\section*{The Uehling potential of a spherical extended nucleus}

\subsection*{Premises}

\textbf{Lecturer.} We shall find the change $V(r)$ that vacuum polarisation makes in the potential energy of an electron near a nucleus of finite size. I use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, in which $c=1/\alpha$ and $\alpha$ is the fine-structure constant. The reduced Compton wavelength $\lambda=\hbar/(m_ec)$ then equals $\alpha$, but I keep its own symbol so that lengths can be recognised. The nucleus is a static classical charge of density $Z\rho(r)$. The function $\rho$ is spherically symmetric, non-negative, no larger than some $\rho_{\max}$, and zero beyond a radius $R$.

\textbf{Student.} Normalised how? A radial and a volume normalisation differ by $4\pi$, and that would go straight into your prefactor.

\textbf{Lecturer.} Over the volume. The normalisation and my convention for Fourier transforms are
\begin{equation}\label{eq:norm}
4\pi\int_0^\infty dr\,r^2\rho(r)=1,\qquad
\tilde f(q)=\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}f(r).
\end{equation}
By Poisson's equation the Coulomb energy of the electron has the transform $-4\pi Z\tilde\rho(q)/q^2$.

\textbf{Student.} So far this is electrostatics. What do you take from quantum electrodynamics without proof?

\textbf{Lecturer.} One result, the renormalised one-loop polarisation function of the electron--positron vacuum. To first order in $\alpha$, and for a response linear in the nuclear field, the vacuum multiplies the Coulomb transform by $1+\Pi(q)$, where
\begin{equation}\label{eq:pi}
\Pi(q)=\frac{2\alpha}{\pi}\int_0^1du\,u(1-u)\ln\!\left[1+\lambda^2q^2u(1-u)\right].
\end{equation}
The added term defines the Uehling potential:
\begin{equation}\label{eq:def}
\tilde V(q)=-\frac{4\pi Z\tilde\rho(q)}{q^2}\,\Pi(q).
\end{equation}

\textbf{Student.} Renormalisation involves a subtraction. What stops me from adding a constant to $\Pi$?

\textbf{Lecturer.} The convention that $Z$ is the charge seen from far away. It requires $1+\Pi\to1$ as $q\to0$, and \eqref{eq:pi} has $\Pi(0)=0$ because the logarithm vanishes there. An added constant would rescale that charge.

\subsection*{From the logarithm to Yukawa potentials}

\textbf{Student.} Then we have to invert a transform with a logarithm inside an integral. How?

\textbf{Lecturer.} By turning the logarithm into a rational function of $q^2$. Put $u=(1+v)/2$, so that $u(1-u)=(1-v^2)/4$. The integrand is even in $v$, and the range $-1\le v\le1$ folds onto $0\le v\le1$:
\begin{equation}
\Pi(q)=\frac{\alpha}{2\pi}\int_0^1dv\,(1-v^2)\ln\!\left[1+\tfrac14\lambda^2q^2(1-v^2)\right].
\end{equation}
Integrate by parts, with $v-v^3/3$ as the antiderivative of $1-v^2$. The derivative of the logarithm is $-2\lambda^2q^2v/[4+\lambda^2q^2(1-v^2)]$, so
\begin{equation}\label{eq:parts}
\Pi(q)=\frac{\alpha}{\pi}\int_0^1dv\,v^2\left(1-\frac{v^2}{3}\right)\frac{\lambda^2q^2}{4+\lambda^2q^2(1-v^2)}.
\end{equation}

\textbf{Student.} You dropped the boundary term.

\textbf{Lecturer.} It is zero at both ends: the antiderivative vanishes at $v=0$ and the logarithm at $v=1$. Now substitute $1-v^2=1/t^2$, with $t$ running from 1 to infinity. Then $v=\sqrt{t^2-1}/t$, $v\,dv=dt/t^3$ and $1-v^2/3=\frac23[1+1/(2t^2)]$. Together these give
\begin{equation}\label{eq:w}
v^2\left(1-\frac{v^2}{3}\right)dv=\frac23\,\frac{w(t)}{t^2}\,dt,\qquad
w(t)=\left(\frac1{t^2}+\frac1{2t^4}\right)\sqrt{t^2-1}.
\end{equation}
With the abbreviation $\mu=2t/\lambda$, the last fraction in \eqref{eq:parts} becomes $t^2q^2/(q^2+\mu^2)$. The factors $t^2$ cancel, leaving
\begin{equation}\label{eq:spec}
\Pi(q)=\frac{2\alpha}{3\pi}\int_1^\infty dt\,w(t)\,\frac{q^2}{q^2+\mu^2}.
\end{equation}
The $q^2$ in the numerator removes the Coulomb denominator of \eqref{eq:def}:
\begin{equation}\label{eq:vq}
\tilde V(q)=-\frac{2\alpha Z}{3\pi}\int_1^\infty dt\,w(t)\,\frac{4\pi\tilde\rho(q)}{q^2+\mu^2}.
\end{equation}

\textbf{Student.} I still see an integral over a parameter. What have we gained?

\textbf{Lecturer.} For each $t$ the inverse transform can be written down. Integrating over directions first,
\begin{equation}\label{eq:yuk}
\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}\,\frac{e^{-\mu r}}{r}
=\frac{4\pi}{q}\int_0^\infty dr\,e^{-\mu r}\sin qr=\frac{4\pi}{q^2+\mu^2}.
\end{equation}
By the convolution theorem, the product of this with $\tilde\rho$ is the transform of
\begin{equation}\label{eq:Y}
Y_t(r)=\int d^3r'\,\rho(r')\,\frac{e^{-\mu s}}{s},\qquad s=|\mathbf r-\mathbf r'|.
\end{equation}
Therefore
\begin{equation}\label{eq:sum}
V(r)=-\frac{2\alpha Z}{3\pi}\int_1^\infty dt\,w(t)\,Y_t(r).
\end{equation}
The Uehling potential is a superposition of Yukawa potentials of the nuclear charge, with ranges $1/\mu$ no longer than $\lambda/2$.

\textbf{Student.} I object. At large $t$ the weight $w$ falls like $1/t$, so its integral diverges. How can you move a Fourier transform through that integral?

\textbf{Lecturer.} The factor $Y_t$ supplies two more powers of $1/t$. At $q=0$, equation \eqref{eq:yuk} says that the Yukawa function has the volume integral $4\pi/\mu^2=\pi\lambda^2/t^2$. Using this in \eqref{eq:Y}, once with $\rho\le\rho_{\max}$ and once with the normalisation \eqref{eq:norm}, we get
\begin{equation}\label{eq:Ybound}
0\le Y_t(r)\le\frac{\pi\lambda^2\rho_{\max}}{t^2},\qquad
\int d^3r\,Y_t(r)=\frac{\pi\lambda^2}{t^2}.
\end{equation}
The integral that matters is thus the one of $w/t^2$, and \eqref{eq:w} read backwards evaluates it:
\begin{equation}\label{eq:mom}
\int_1^\infty dt\,\frac{w(t)}{t^2}=\frac32\int_0^1dv\left(v^2-\frac{v^4}{3}\right)=\frac32\left(\frac13-\frac1{15}\right)=\frac25.
\end{equation}
So $wY_t$ is absolutely integrable over $t$ and $\mathbf r$ together. Fubini's theorem lets us transform \eqref{eq:sum} under the integral sign, and the result is \eqref{eq:vq}. In the later exchanges of order the integrands have one sign, so Tonelli's theorem covers them.

\subsection*{The point nucleus for comparison}

\textbf{Student.} Before you go on, what would be different if the nucleus were a point?

\textbf{Lecturer.} Define, for $n=0$ and $n=1$,
\begin{equation}\label{eq:Kn}
K_n(x)=\int_1^\infty dt\,e^{-xt}\,t^{\,n-1}w(t),\qquad K_1(x)=-K_0'(x).
\end{equation}
The letter $K$ denotes these integrals here, not Bessel functions. If $\rho$ is replaced by a delta function, then $Y_t=e^{-\mu r}/r$, and for $r>0$
\begin{equation}\label{eq:pt}
V_{\rm pt}(r)=-\frac{2\alpha Z}{3\pi r}\,K_1\!\left(\frac{2r}{\lambda}\right).
\end{equation}
To see what happens at small $r$, square the weight:
\begin{equation}
(tw)^2=\left(1+\frac1{2t^2}\right)^2\left(1-\frac1{t^2}\right)=1-\frac{3}{4t^4}-\frac1{4t^6}.
\end{equation}
Hence $0\le tw\le1$ and $1-tw\le1-(tw)^2\le1/t^4$, so $w$ differs from $1/t$ by at most $1/t^5$. It follows that $K_1(x)$ differs by a bounded amount from the exponential integral $\int_1^\infty dt\,e^{-xt}/t$, which behaves as $-\ln x$ for small $x$. Thus $V_{\rm pt}$ diverges like $-\ln(\lambda/r)/r$, more strongly than the Coulomb potential itself.

\subsection*{The angular integration}

\textbf{Student.} And where do you use the spherical symmetry? Equation \eqref{eq:Y} would hold for any shape.

\textbf{Lecturer.} Now. Since $\rho$ does not depend on direction, the angular integral in \eqref{eq:Y} acts on the Yukawa function alone. Take $r>0$ and let $\theta$ be the angle between $\mathbf r$ and $\mathbf r'$. From $s^2=r^2+r'^2-2rr'\cos\theta$ we have $s\,ds=rr'\sin\theta\,d\theta$ at fixed $r$ and $r'$, and $s$ runs from $|r-r'|$ to $r+r'$. The factor $s$ cancels the denominator:
\begin{equation}\label{eq:ang}
\int d\Omega'\,\frac{e^{-\mu s}}{s}=\frac{2\pi}{rr'}\int_{|r-r'|}^{r+r'}ds\,e^{-\mu s}
=\frac{2\pi}{\mu rr'}\left[e^{-\mu|r-r'|}-e^{-\mu(r+r')}\right].
\end{equation}
Multiply by $r'^2\rho(r')$, integrate over $r'$ and use $2\pi/\mu=\pi\lambda/t$:
\begin{equation}\label{eq:Yrad}
Y_t(r)=\frac{\pi\lambda}{t\,r}\int_0^\infty dr'\,r'\rho(r')\left[e^{-2t|r-r'|/\lambda}-e^{-2t(r+r')/\lambda}\right].
\end{equation}
Insert this in \eqref{eq:sum} and do the $t$ integral first. The factors $\pi$ cancel, and the extra $1/t$ turns $w$ into the weight of $K_0$. The result is
\begin{equation}\label{eq:main}
V(r)=-\frac{2\alpha Z\lambda}{3r}\int_0^\infty dr'\,r'\rho(r')
\left[K_0\!\left(\frac{2|r-r'|}{\lambda}\right)-K_0\!\left(\frac{2(r+r')}{\lambda}\right)\right],
\end{equation}
with
\begin{equation}\label{eq:K0}
K_0(x)=\int_1^\infty dt\,e^{-xt}\left(\frac1{t^3}+\frac1{2t^5}\right)\sqrt{t^2-1}.
\end{equation}

\textbf{Student.} Inside the nucleus the integration passes through $r'=r$, where the first argument is zero. You have just shown that $K_1$ diverges at zero.

\textbf{Lecturer.} But $K_0$ does not. With $t=1/\cos\phi$,
\begin{equation}
K_0(0)=\int_0^{\pi/2}d\phi\,\sin^2\phi\left(1+\tfrac12\cos^2\phi\right)=\frac\pi4+\frac\pi{32}=\frac{9\pi}{32}.
\end{equation}
Moreover $K_0$ is positive and strictly decreasing, because $K_1>0$. Since $|r-r'|<r+r'$, the bracket in \eqref{eq:main} lies between zero and $9\pi/32$. This also fixes the sign: $V$ is negative, so vacuum polarisation adds to the attraction.

\subsection*{The centre and the volume integral}

\textbf{Student.} There is still a $1/r$ in front. Why should $V$ be finite at the centre?

\textbf{Lecturer.} Put the first bound of \eqref{eq:Ybound} into \eqref{eq:sum} and use \eqref{eq:mom}. At every $r$,
\begin{equation}\label{eq:bound}
|V(r)|\le\frac{2\alpha Z}{3\pi}\,\pi\lambda^2\rho_{\max}\,\frac25=\frac4{15}\,Z\alpha\lambda^2\rho_{\max}.
\end{equation}
Each $Y_t$ is continuous, being the convolution of a bounded function with an integrable one. The same bound then makes $V$ continuous, by dominated convergence. We may therefore set $r=0$ in \eqref{eq:Y}, where $s=r'$ and $Y_t(0)=4\pi\int dr'\,r'\rho(r')e^{-\mu r'}$. Equation \eqref{eq:sum} gives
\begin{equation}\label{eq:zero}
V(0)=-\frac{8\alpha Z}{3}\int_0^\infty dr'\,r'\rho(r')\,K_1\!\left(\frac{2r'}{\lambda}\right).
\end{equation}
The factor $r'$ makes the logarithm of $K_1$ harmless at the lower limit.

\textbf{Student.} You went round the radial formula instead of through it. Does \eqref{eq:main} agree?

\textbf{Lecturer.} It does. For fixed $r'$ and $r<r'$, the two arguments of $K_0$ are $2r'/\lambda\mp2r/\lambda$. By Taylor's theorem the bracket is $(4r/\lambda)K_1(2r'/\lambda)$ plus terms of order $r^3$. The factor $r$ cancels the $1/r$, and $(2\alpha Z\lambda/3)(4/\lambda)=8\alpha Z/3$ is the coefficient in \eqref{eq:zero}.

\textbf{Student.} Then you have cut off an infinitely deep well. Surely the volume integral of the potential has become smaller in magnitude.

\textbf{Lecturer.} Let us compute it from \eqref{eq:main}. For each $t$ we need the integral of $r$ times the bracket of \eqref{eq:Yrad}. Replacing $r$ by $-r$ in the second exponential joins the two terms into one integral over the whole line:
\begin{equation}
\int_0^\infty dr\,r\left[e^{-\mu|r-r'|}-e^{-\mu(r+r')}\right]
=\int_{-\infty}^\infty dr\,r\,e^{-\mu|r-r'|}=\frac{2r'}{\mu}=\frac{\lambda r'}{t}.
\end{equation}
The middle integral is $r'$ times $2/\mu$ because the exponential is symmetric about $r'$ and has area $2/\mu$. The integrals over $r'$ and $t$ now separate:
\begin{equation}
\int d^3r\,V=-\frac{2\alpha Z\lambda^2}{3}\left[4\pi\int_0^\infty dr'\,r'^2\rho(r')\right]\int_1^\infty dt\,\frac{w(t)}{t^2}.
\end{equation}
The square bracket is 1 by \eqref{eq:norm}, and the last integral is $2/5$ by \eqref{eq:mom}. With $\lambda=\alpha$,
\begin{equation}\label{eq:vol}
\int d^3r\,V=-\frac4{15}\,Z\alpha\lambda^2=-\frac4{15}\,Z\alpha^3\quad\text{atomic units}.
\end{equation}
The size and the profile of the nucleus have dropped out.

\textbf{Student.} I would like to see that number without any of your substitutions.

\textbf{Lecturer.} The volume integral is $\tilde V(0)$. Expand the logarithm in \eqref{eq:pi} to first order in $q^2$ and use $\int_0^1du\,u^2(1-u)^2=1/30$. This gives $\Pi(q)/q^2\to\alpha\lambda^2/(15\pi)$. Since $\tilde\rho(0)=1$, equation \eqref{eq:def} yields $\tilde V(0)=-4Z\alpha\lambda^2/15$ again. A point nucleus has $\tilde\rho=1$ at all $q$, so it has the same volume integral.

\textbf{Student.} If the integral is unchanged and the well is shallower at the centre, it has to be deeper somewhere else. Where?

\textbf{Lecturer.} Everywhere outside the nucleus, for one. Let $r_<$ and $r_>$ be the smaller and the larger of $r$ and $r'$. The bracket in \eqref{eq:Yrad} equals $2e^{-\mu r_>}\sinh\mu r_<$, so
\begin{equation}\label{eq:Ysinh}
Y_t(r)=\frac{4\pi}{\mu r}\int_0^Rdr'\,r'\rho(r')\,e^{-\mu r_>}\sinh\mu r_<.
\end{equation}
For $r\ge R$ we have $r_>=r$ throughout, and
\begin{equation}\label{eq:out}
Y_t(r)=\frac{e^{-\mu r}}{r}\;4\pi\int_0^Rdr'\,r'^2\rho(r')\,\frac{\sinh\mu r'}{\mu r'}.
\end{equation}
The factor multiplying $e^{-\mu r}/r$ is an average of $\sinh(\mu r')/(\mu r')$ over the nuclear charge, and so exceeds 1. Every Yukawa component is stronger than that of a point charge, which means $V(r)<V_{\rm pt}(r)<0$ for $r\ge R$.

\textbf{Student.} Does that not contradict the shell theorem, by which a spherical charge acts outside like a point?

\textbf{Lecturer.} That theorem concerns the $1/r$ kernel. It is the limit $\mu\to0$ of \eqref{eq:out}, in which the average tends to 1, whereas our components have $\mu\ge2/\lambda$. Our results \eqref{eq:main}, \eqref{eq:zero} and \eqref{eq:vol} hold under the premises we used: one electron--positron loop, a response linear in the nuclear field, and a static, spherical, bounded, non-negative nuclear density of finite extent.

\subsection*{Illustration: a model of the bismuth 1s level}

\textbf{Student.} Now show me what this does to a core level.

\textbf{Lecturer.} Take bismuth, $Z=83$, and model the nucleus as a uniform sphere, $\rho=3/(4\pi R^3)$ for $r\le R$, with an assumed radius $R=7$~fm. The constants are $1/\alpha=137.036$ and $\lambda=386.2$~fm. Splitting \eqref{eq:Ysinh} at $r'=r$, we need
\begin{equation}
\begin{split}
\int_0^rdr'\,r'\sinh\mu r'&=\frac{\mu r\cosh\mu r-\sinh\mu r}{\mu^2},\\
\int_r^Rdr'\,r'e^{-\mu r'}&=\frac{(1+\mu r)e^{-\mu r}-(1+\mu R)e^{-\mu R}}{\mu^2}.
\end{split}
\end{equation}
Inside the nucleus the first is multiplied by $e^{-\mu r}$ and the second by $\sinh\mu r$. In the sum, the terms without $R$ combine to $\mu r\,e^{-\mu r}(\cosh\mu r+\sinh\mu r)/\mu^2=r/\mu$. Outside, the first integral is taken up to $R$ and the second is absent. With $\xi=r/R$ and $y=\mu R=2tR/\lambda$,
\begin{equation}\label{eq:sphere}
R\,Y_t=\begin{cases}
\dfrac{3}{y^2}\left[1-(1+y)e^{-y}\,\dfrac{\sinh y\xi}{y\xi}\right],&\xi\le1,\\[2ex]
\dfrac{3(y\cosh y-\sinh y)}{y^3}\,\dfrac{e^{-y\xi}}{\xi},&\xi\ge1.
\end{cases}
\end{equation}
Numerical integration over $t$ in \eqref{eq:sum} and \eqref{eq:pt} gives the following values for the model.
\begin{center}
\begin{tabular}{ccc}
$r/R$ & $V$ (keV) & $V_{\rm pt}$ (keV)\\ \hline
$0$ & $-124.1$ & $-\infty$\\
$1/2$ & $-112.0$ & $-175.3$\\
$1$ & $-73.6$ & $-69.9$\\
$2$ & $-26.66$ & $-26.31$
\end{tabular}
\end{center}
The extended nucleus gives the shallower potential at the first two radii and the deeper one at the last two. Both potentials have the volume integral $-34.7$~eV\,pm$^3$.

The depth $-V$ of the potential is plotted on a logarithmic scale against $r/R$ for $Z=83$ and $R=7$~fm, together with $-V_{\rm pt}$. Towards the centre the depth for the sphere levels off at $124.1$~keV, while that for the point keeps growing. The curves cross a little inside the surface, and from there outwards the sphere gives the slightly deeper potential.

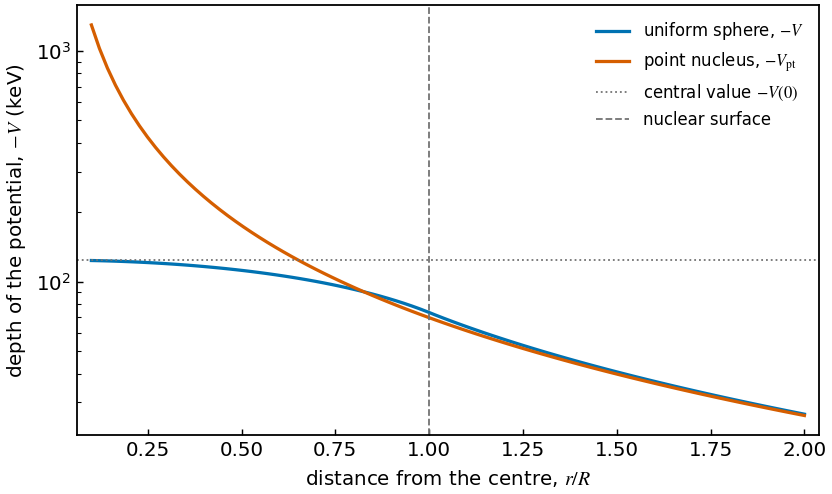

\textbf{Student.} Then why not multiply that volume integral by the electron density at the nucleus and call it the level shift? The radius would drop out.

\textbf{Lecturer.} That step needs a density that can be treated as constant wherever $V$ acts. As the model orbital I take the Dirac ground state of one electron in the Coulomb field of a point charge $Z$, with $Z\alpha<1$. Its binding energy is $(1-\gamma)/\alpha^2$, and its radial probability density, large and small components together, is
\begin{equation}\label{eq:P}
P(r)=\frac{(2Z)^{a+1}}{\Gamma(a+1)}\,r^ae^{-2Zr},\qquad a=2\gamma,\quad\gamma=\sqrt{1-(Z\alpha)^2},
\end{equation}
with $\int_0^\infty P\,dr=1$. Here $\gamma=0.7957$. The density $P/(4\pi r^2)$ varies as $r^{2\gamma-2}$ near the origin and grows without bound, so there is no constant to take out. First-order perturbation theory requires the whole integral $\Delta E=\int_0^\infty dr\,P(r)V(r)$.

\textbf{Student.} You are combining the orbital of a point nucleus with the potential of an extended one, and you have left out the other electrons.

\textbf{Lecturer.} Both are premises of this model. I hold the same orbital fixed for $V$ and for $V_{\rm pt}$, so the difference between the two shifts isolates the effect of spreading the source of the Uehling potential. The numbers belong to that orbital and to the assumed radius.

For the point source, the gamma integral gives
\begin{equation}
\int_0^\infty dr\,P(r)\,\frac{e^{-\mu r}}{r}=\frac{(2Z)^{a+1}\,\Gamma(a)}{\Gamma(a+1)\,(2Z+\mu)^a}=\frac Z\gamma\left(1+\frac{t}{Z\lambda}\right)^{-a},
\end{equation}
and hence
\begin{equation}\label{eq:Ept}
\Delta E_{\rm pt}=-\frac{2\alpha Z^2}{3\pi\gamma}\int_1^\infty dt\,w(t)\left(1+\frac{t}{Z\lambda}\right)^{-a}.
\end{equation}
For the sphere put $b=2ZR$, so that $P\,dr=b^{a+1}\xi^ae^{-b\xi}\,d\xi/\Gamma(a+1)$. Then
\begin{equation}\label{eq:Eext}
\Delta E=-\frac{2\alpha Z}{3\pi R}\,\frac{b^{a+1}}{\Gamma(a+1)}\int_1^\infty dt\,w(t)\,J(y),\qquad
J(y)=\int_0^\infty d\xi\,\xi^ae^{-b\xi}\,R\,Y_t.
\end{equation}
Insert \eqref{eq:sphere} and write $\sinh y\xi$ as two exponentials. The interior integrals have the form
\begin{equation}
G(p,z)=\int_0^1d\xi\,\xi^{p-1}e^{-z\xi}=\frac1p\,{}_1F_1(p;p+1;-z),
\end{equation}
with ${}_1F_1$ the confluent hypergeometric function. The exterior integral is $\int_1^\infty d\xi\,\xi^{a-1}e^{-(b+y)\xi}=\Gamma(a,b+y)/(b+y)^a$, with $\Gamma(a,z)$ the upper incomplete gamma function. Collecting the terms,
\begin{equation}
\begin{split}
J(y)={}&\frac{3}{y^2}\,G(a+1,b)-\frac{3(1+y)e^{-y}}{2y^3}\left[G(a,b-y)-G(a,b+y)\right]\\
&+\frac{3(y\cosh y-\sinh y)}{y^3}\,\frac{\Gamma(a,b+y)}{(b+y)^a}.
\end{split}
\end{equation}

\textbf{Student.} That leaves one integral over $t$ for each source. Do the shifts differ, although the volume integrals are equal?

\textbf{Lecturer.} They do. Numerical integration of \eqref{eq:Ept} and \eqref{eq:Eext} gives
\begin{equation}
\Delta E_{\rm pt}=-55.3\ \text{eV},\qquad \Delta E=-54.9\ \text{eV}.
\end{equation}
The model 1s level, bound by $104$~keV, is lowered by $54.9$~eV through the Uehling potential of the extended nucleus. That is $0.44$~eV, or $0.79$ per cent, less than the lowering by the point source.